# Thick films that overshoot the bulk mass

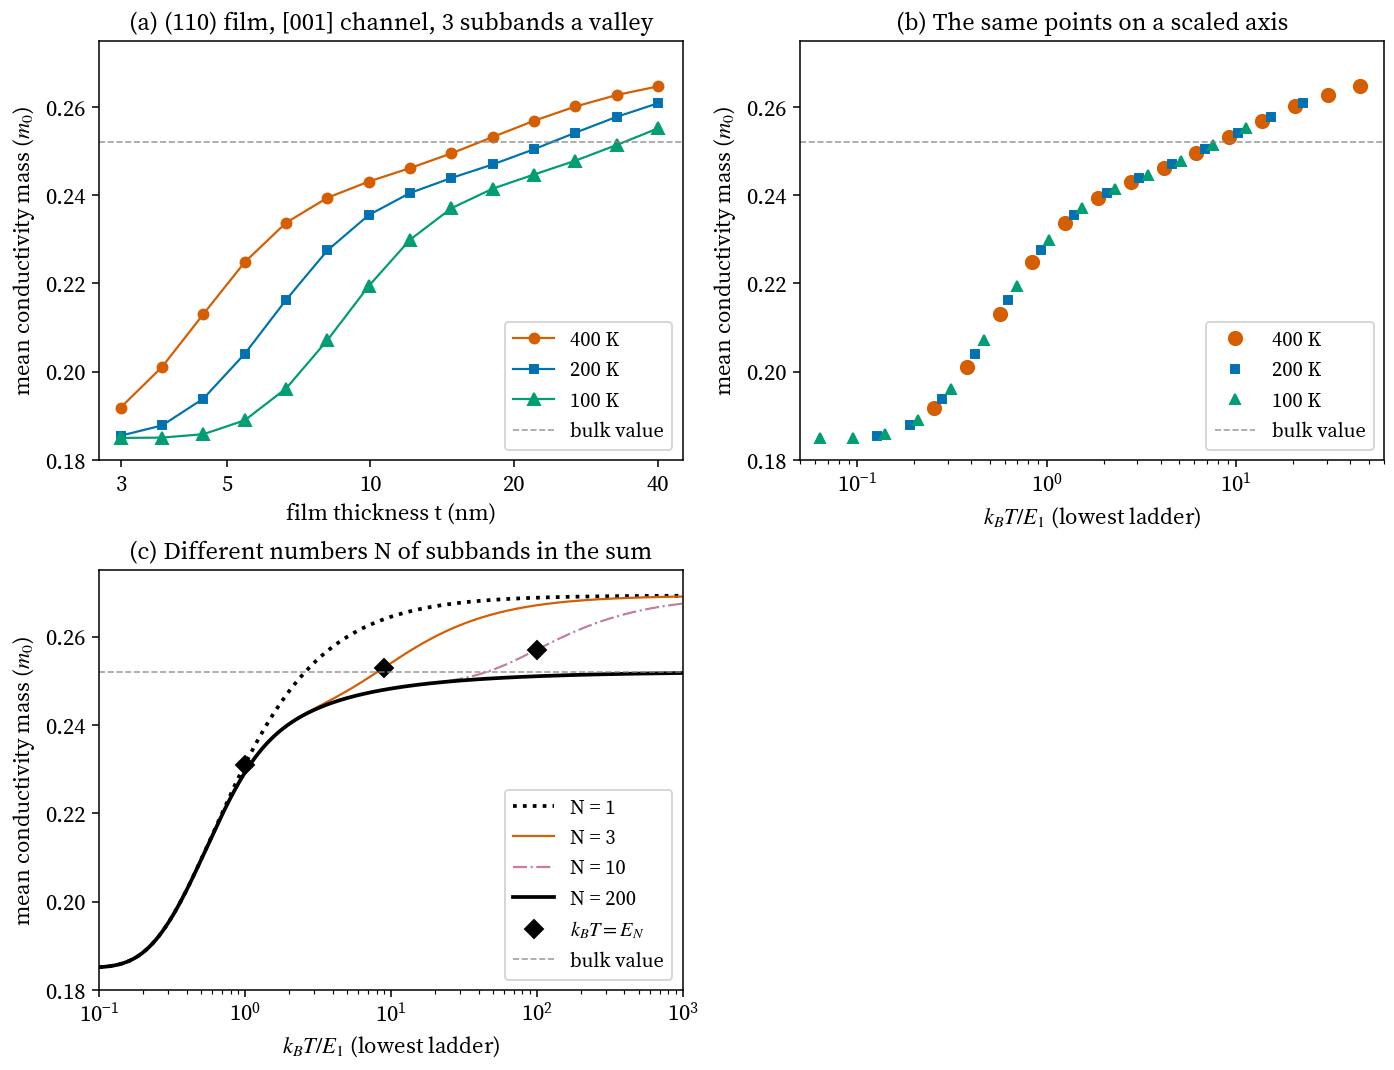

The thickness sweep for the (110) film is done: hard walls, parabolic bands, six silicon-like valleys (longitudinal mass $m_l = 0.918\,m_0$, transverse mass $m_t = 0.185\,m_0$), non-degenerate electrons, three subbands per valley. I expected the mean conductivity mass to settle on the dashed bulk line as the film gets thick. In (a) all three curves go through the line and keep climbing.

In (b) I plotted the same points against $k_BT/E_1$, where $E_1$ is the bottom of the lowest subband ladder. The three temperatures fall on one curve, so they all cross the bulk line at one abscissa. Such a clean collapse looks like physics, but a cut-off sum would collapse too: with hard walls $E_n = n^2E_1$, so a fixed number $N$ of subbands also leaves $k_BT/E_1$ as the only variable. The collapse can't tell me whether the sum has converged.

## Testing the cut-off

Suppose the overshoot comes from the missing subbands. Then I can predict where it ends. Once $k_BT$ is far above the last subband kept, every Boltzmann factor in the sum is close to 1. Each valley then counts as $N$ times its density-of-states mass $m_d$, and $N$ cancels from the shares.

Four valleys have $m_d = 0.3194\,m_0$ and conductivity mass $0.185\,m_0$ along the channel. The other two have $0.4121\,m_0$ and $0.918\,m_0$. Counting in pairs, and averaging the inverse mass:

$$m = \frac{2(0.3194)+0.4121}{\dfrac{2(0.3194)}{0.185}+\dfrac{0.4121}{0.918}}\,m_0 = \frac{1.0509}{3.902}\,m_0 \approx 0.269\,m_0$$

That is the plateau of the dotted $N=1$ curve in (c), and the orange $N=3$ curve joins it at the right. The pink one is still on its way. More subbands postpone the wrong limit without changing its value.

The complete sum does something different. In a thick film, the number of subbands within reach of $k_BT$ grows as $\sqrt{m_z}$, where $m_z$ is the confinement mass. The product $m_d\sqrt{m_z}$ is the same for every valley, so the shares become equal and the bulk mass returns. The thick black curve approaches it from below.

The sign of the error follows too. The four valleys with the light channel mass have the heavier $m_z$, hence the more closely spaced ladder. Cutting every ladder at the same $N$ removes more of their thermal population, and the average shifts towards the heavy pair.

This also spoils a check I might have used: stopping the sweep when the mass reaches the bulk value. Find the place in (c) where the orange curve meets the dashed line, then go straight down to the black curve. The converged mass there is still about $0.004\,m_0$ lower. The agreement with bulk is a crossing, with the cut-off error making up for the confinement that remains.

## Choosing N

The diamonds mark $k_BT = E_N$. I would have taken that as the limit of safe use, but on the orange and pink curves the split from black begins well to the left of the diamond. Subbands above $E_N$ already hold electrons before $k_BT$ gets there.

A stricter condition is $k_BT \le E_N/4$, which means

$$N \ge 2\sqrt{k_BT/E_1}.$$

For $N=10$ this allows $k_BT/E_1$ up to 25, and there the pink curve still lies on the black one to within the line width.

Now the worst point of my sweep, the rightmost orange marker in (b), at about 45. The rule gives $2\sqrt{45} \approx 13.4$, so 14 subbands where I used 3. For the same 40 nm film at 100 K the abscissa is about 11, and 7 subbands are enough.

Since $E_1 \propto 1/t^2$, the required $N$ grows as $t\sqrt{T}$: doubling the thickness costs as much as quadrupling the temperature. For the rerun I'll set $N$ point by point from this rule, then double it once and see whether the mass moves.